A pumped spin and a dephasing spin in a slowly turned field

Problem

A model NV spin has two sublevels, |0⟩ and |−1⟩. Let τ = (X, Y, Z) be the Pauli matrices in this basis, with Z = +1 on |0⟩. An axial field sets the splitting Δ, and a transverse field of azimuth φ couples the levels with strength Ω:

H = (ħ/2) b·τ,  b = (Ω cos φ, Ω sin φ, Δ).

The assumed values are Δ = 8 µs⁻¹ and Ω = 6 µs⁻¹, both angular frequencies. The transverse field is turned once in the time T = 50 µs, at the constant rate ν = dφ/dt = 2π/T. The density matrix obeys dρ/dt = Lρ with one of two generators.

Light on. Optical pumping is modelled by the jump operator J = |0⟩⟨−1| with an assumed rate Γ = 4 µs⁻¹:

Lρ = −(i/ħ)[H, ρ] + Γ(JρJ† − ½{J†J, ρ}).

Light off. The model dephases in the instantaneous eigenbasis of H, with an assumed rate κ = 5 µs⁻¹. With ω = |b|, n = b/ω and N = n·τ,

Lρ = −(i/ħ)[H, ρ] + (κ/2)(NρN − ρ).

(a) With the light on, the spin starts in the stationary state. Find the population p of |−1⟩ at the end of the turn to first order in 1/T, and bound the error.

(b) With the light off, the spin starts in the upper eigenstate (1 + N)/2 of H. Find the population q lost from this level during the turn, to first order in 1/T.

(c) In each case the field is then turned back at the same rate and held. What trace of the excursion remains?

All numerical results are those of this model.

Solution

1. What is small. Put s = t/T and ε = 1/T, and let a prime denote d/ds. The equation of motion becomes

ε ρ′ = L(s) ρ,  0 ≤ s ≤ 1.  (1)

Here ε has the unit of L, so εL⁻¹ is a pure number. The symbol O(εᵏ) refers to T → ∞ with the path L(s) fixed. The general argument has these premises: the Hilbert space has finite dimension, and L(s) is of Lindblad form with non-negative rates and three continuous derivatives.

2. What takes the place of unitarity. By Lindblad's theorem the propagator U(s, s₁) of (1), for s ≥ s₁, preserves positivity and trace. Split a Hermitian operator into its positive and negative parts, A = A₊ − A₋. Its trace norm is ‖A‖ = tr A₊ + tr A₋, and

‖UA‖ ≤ ‖UA₊‖ + ‖UA₋‖ = tr A₊ + tr A₋ = ‖A‖.

Thus U is a contraction for every ε. Suppose that a trial solution ρ̃ misses (1) by a defect, ε ρ̃′ − Lρ̃ = ε³f. Subtracting this from (1), dividing by ε and integrating gives

ρ(s) − ρ̃(s) = U(s, 0)[ρ(0) − ρ̃(0)] − ε² ∫₀ˢ U(s, s₁) f(s₁) ds₁.  (2)

The last term has norm at most ε² ∫₀ˢ ‖f‖ ds₁. One power of ε has been lost in the division, so we carry the trial solution to second order to prove a first-order result.

3. In what sense L has an inverse. Suppose that the kernel of L(s) is spanned by a single state σ(s). Conservation of the trace means tr LA = 0 for every A, so L maps the traceless operators into themselves. None of them except zero lies in the kernel, because tr σ = 1. In finite dimension L is therefore invertible on the traceless operators, and L⁻¹ means this inverse. The eigenvalue 0 of the full generator is then simple and isolated.

The inverse is as smooth as L, and hence bounded on the closed interval of s. The stationary state is equally smooth, since σ = ρ₀ − L⁻¹(Lρ₀) for any fixed state ρ₀. Differentiating tr σ = 1 shows that σ′ is traceless, so L⁻¹ can act on it.

4. Where the lag comes from. Try ρ̃ = σ + εa₁ + ε²a₂ with traceless a₁ and a₂. Since Lσ = 0,

ε ρ̃′ − Lρ̃ = ε(σ′ − La₁) + ε²(a₁′ − La₂) + ε³a₂′.

The choices a₁ = L⁻¹σ′ and a₂ = L⁻¹a₁′ leave the defect f = a₂′. For ρ(0) = σ(0), equation (2) gives

ρ(s) = σ(s) + εL⁻¹σ′(s) − εU(s, 0)a₁(0) + R(s),  (3)

‖R(s)‖ ≤ ε² [‖a₂(0)‖ + ‖a₂(s)‖ + ∫₀ˢ ‖a₂′‖ ds₁].  (4)

5. What the start contributes. The third term of (3) cancels the lag εL⁻¹σ′ at s = 0, as the initial condition demands. It vanishes if the motion starts with σ′(0) = 0. In that case, or once this term has decayed to order ε², the adiabatic theorem reads

ρ = σ + εL⁻¹σ′ + O(ε²).  (5)

The first-order term depends on the present position and velocity along the path, with no integral over the past. Our field starts abruptly, so the decay of the third term has to be shown.

6. The pumped spin in components. Write ρ = (1 + r·τ)/2. A traceless operator v·τ/2 has eigenvalues ±|v|/2, so its trace norm is the length |v|. Use axes that follow the field: e₁ along its transverse part, e₃ along the spin axis, and e₂ = e₃ × e₁. The pumping generator gives dr/dt = Mr + Γe₃, where in these axes

Mv = (−Γv₁/2 − Δv₂,  Δv₁ − Γv₂/2 − Ωv₃,  Ωv₂ − Γv₃).

M represents L on the traceless operators. Its determinant is −ΓQ, with

Q = Δ² + Γ²/4 + Ω²/2 = 86 µs⁻².

It does not vanish, so the stationary state is unique. Solving Mr₀ = −Γe₃ gives

r₀ = (ΩΔ, −ΩΓ/2, Δ² + Γ²/4)/Q,  p₀ = (1 − e₃·r₀)/2 = Ω²/(4Q) = 0.10465.  (6)

For any v we have v·Mv = −Γ(v₁² + v₂²)/2 − Γv₃² ≤ −Γ|v|²/2. A traceless deviation therefore shrinks at least as fast as exp(−Γt/2), however the field turns. By the end of the turn the starting term of (3) has been multiplied by a factor of at most exp(−ΓT/2) = 3.7 × 10⁻⁴⁴.

7. The lag without a matrix inversion. Let G be the matrix defined by Gv = e₃ × v. The vector r₀ has constant components in the turning axes, so dr₀/dt = νGr₀, and the Bloch vector of εL⁻¹σ′ is d₁ = νM⁻¹Gr₀. Now ∂M/∂Δ = G. Differentiating Mr₀ = −Γe₃ with respect to Δ gives M ∂r₀/∂Δ = −Gr₀, whence

d₁ = −ν ∂r₀/∂Δ = −(νΩ/Q²)(Q − 2Δ², ΓΔ, ΩΔ).

With ν = 0.126 µs⁻¹ this is d₁ = (0.00428, −0.00326, −0.00489). The population shifts by

δp = −e₃·d₁/2 = νΩ²Δ/(2Q²) = 0.00245.  (7)

Numerator and denominator both carry µs⁻⁴. The answer to (a) is p = p₀ + δp = 0.10710.

8. How large the remainder can be. The Bloch vector of ε²a₂ is d₂ = νM⁻¹Gd₁. Its length is constant, and its derivative with respect to s is 2πGd₂. The error in p is at most half the trace norm of the error in ρ, so (4) bounds the contribution of R to p by

|d₂| + π|Gd₂| = 2.51 × 10⁻⁴.

This is smaller than the shift (7).

The uniform turn also allows an independent solution. The components of r in the turning axes obey dr/dt = (M − νG)r + Γe₃, which has constant coefficients and amounts to replacing Δ by Δ − ν. After the transient, (6) with this replacement gives p = 0.10714. It differs from the first-order answer by 3.8 × 10⁻⁵, within the bound.

9. Why the dephasing spin needs a new argument. With the light off, the Bloch equation is

dr/dt = Kr,  Kr = b × r − κ[r − (n·r)n].

Since Kn = 0, every mixture of the two eigenstates is stationary. The kernel of L is two-dimensional and contains the traceless operator N, so the inverse of comment 3 does not exist. On the plane perpendicular to n, however, K(κu + b × u) = −(κ² + ω²)u, and there

K⁻¹u = −(κu + b × u)/(κ² + ω²).  (8)

The next two comments hold for any path b(s) with three continuous derivatives, ω > 0 and constant κ > 0.

10. What fixes the part in the kernel. Allow the first-order correction a component along n:

r̃ = n + ε(u₁ + w₁n) + ε²u₂,

with u₁ and u₂ perpendicular to n, and w₁(0) = 0. Order ε of the equation ε r′ = Kr requires Ku₁ = n′. The vector n′ is perpendicular to the unit vector n, so u₁ = K⁻¹n′. This leaves w₁ undetermined. Order ε² requires

Ku₂ = u₁′ + w₁′n + w₁n′.

The left side is perpendicular to n, so the equation can be solved for u₂ if and only if w₁′ = −n·u₁′. Differentiating n·u₁ = 0 turns this into w₁′ = n′·u₁, and (8) gives

w₁′ = −κ|n′|²/(κ² + ω²).  (9)

A condition at second order has thus fixed a first-order term. The part of the lag along b × n′ drops out of the scalar product; the part proportional to κ changes the population. The remaining defect is ε³u₂′, which by (2) contributes O(ε²) to r.

11. Why the abrupt start does not spoil this. The initial mismatch r(0) − r̃(0) is −εu₁(0) + O(ε²). Let its leading part evolve into μn + m, with m perpendicular to n and μ = 0 initially. By contraction its length stays below Cε for some constant C. Projecting the Bloch equation gives

dμ/dt = (dn/dt)·m,  d|m|/dt ≤ −κ|m| + |dn/dt| |μ|.

Since |dn/dt| = O(ε), the inequality yields |m| ≤ Cε exp(−κt) + O(ε²). Integrating the first equation over a time of at most 1/ε then gives μ = O(ε²). A transverse mismatch of order ε therefore leaves the populations unchanged at first order, and the loss q = (1 − n·r)/2 follows from (9):

q(s) = (ε/2) ∫₀ˢ κ|n′|²/(κ² + ω²) ds₁ + O(ε²).  (10)

The integrand is non-negative and is unchanged when the direction of travel is reversed. The first-order loss accumulates on every stretch where n moves.

12. The loss in numbers. On our circle ω = 10 µs⁻¹ and |n′| = 2πΩ/ω = 3.77, both constant. The remaining factor is κ/(κ² + ω²) = 0.0400 µs. The answer to (b) is

q = 2π²κΩ²/[Tω²(κ² + ω²)] = 0.00568.  (11)

In the turning axes the full solution is r(T) = exp[(K − νG)T] n. Evaluating this matrix exponential gives q = 0.00576, which differs from (11) by 7.3 × 10⁻⁵. Doubling T divides the difference by 4.0, in line with a remainder of order ε².

The plot below compares the first-order results (7) and (11) with the full solutions for p − p₀ and q, starting transients included, as T is varied at fixed Δ = 8 µs⁻¹, Ω = 6 µs⁻¹, Γ = 4 µs⁻¹ and κ = 5 µs⁻¹. On the logarithmic axes both first-order results are straight lines of slope −1. The full solutions lie visibly above them for turns of a few microseconds, where ν is no longer small compared with Δ, and merge with them as the turn becomes slower.

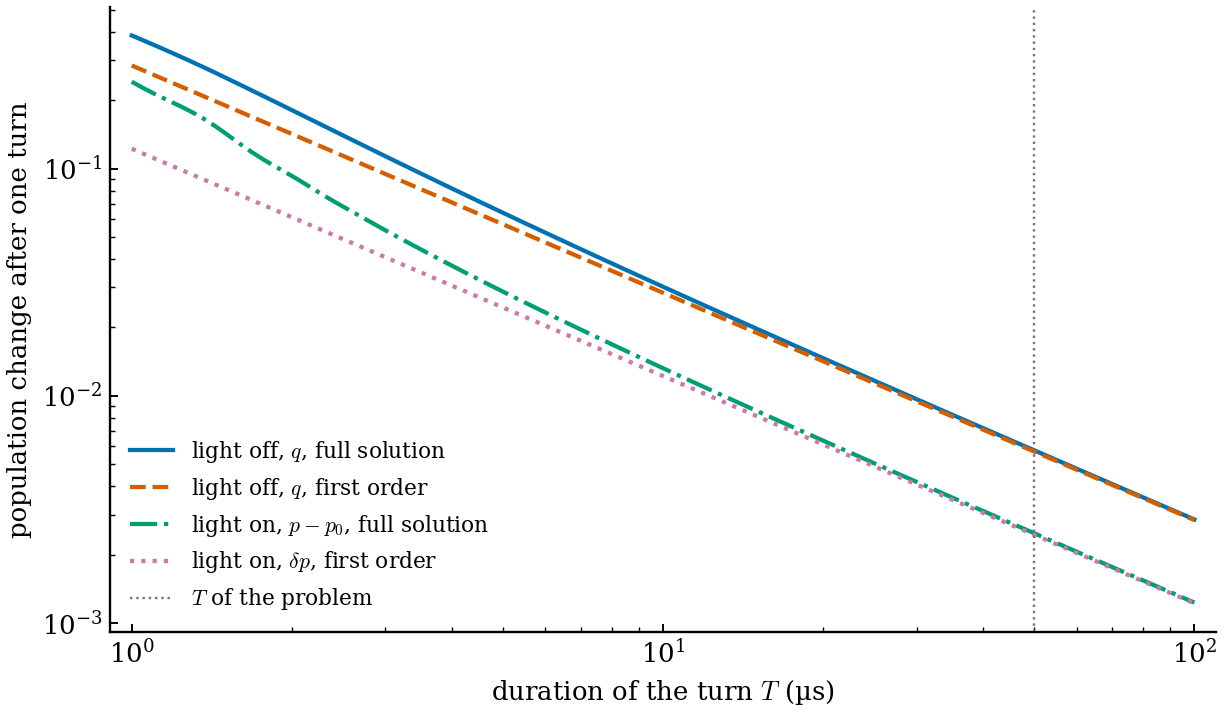

13. What turning back undoes. With the light on, (7) is odd in ν. At the end of the return the population is p₀ − δp = 0.10220 to first order. Once the field is held, the deviation decays at least as fast as exp(−Γt/2). The spin returns to its initial state, with p₀ = 0.10465, and keeps no trace of the excursion.

With the light off, the return starts from (1 − 2q)n plus a transverse part of order ε, up to O(ε²). By linearity and comment 11, the component along n is multiplied by 1 − 2q once more. The total loss is 2q = 0.0114 to first order; the product of the two matrix exponentials gives 0.0113. Holding the field keeps n·r constant, so this loss remains.

No other motion of the field can remove it while the light is off. For any path the Bloch equation gives

d|r|²/dt = −2κ[|r|² − (n·r)²] ≤ 0.

After the first turn |r| = 1 − 2q + O(ε²), and at every later time n·r is at most this length. The population missing from the upper level can therefore never fall below the value of (1 − |r|)/2 reached at the end of that turn, which the full solution puts at 0.00575.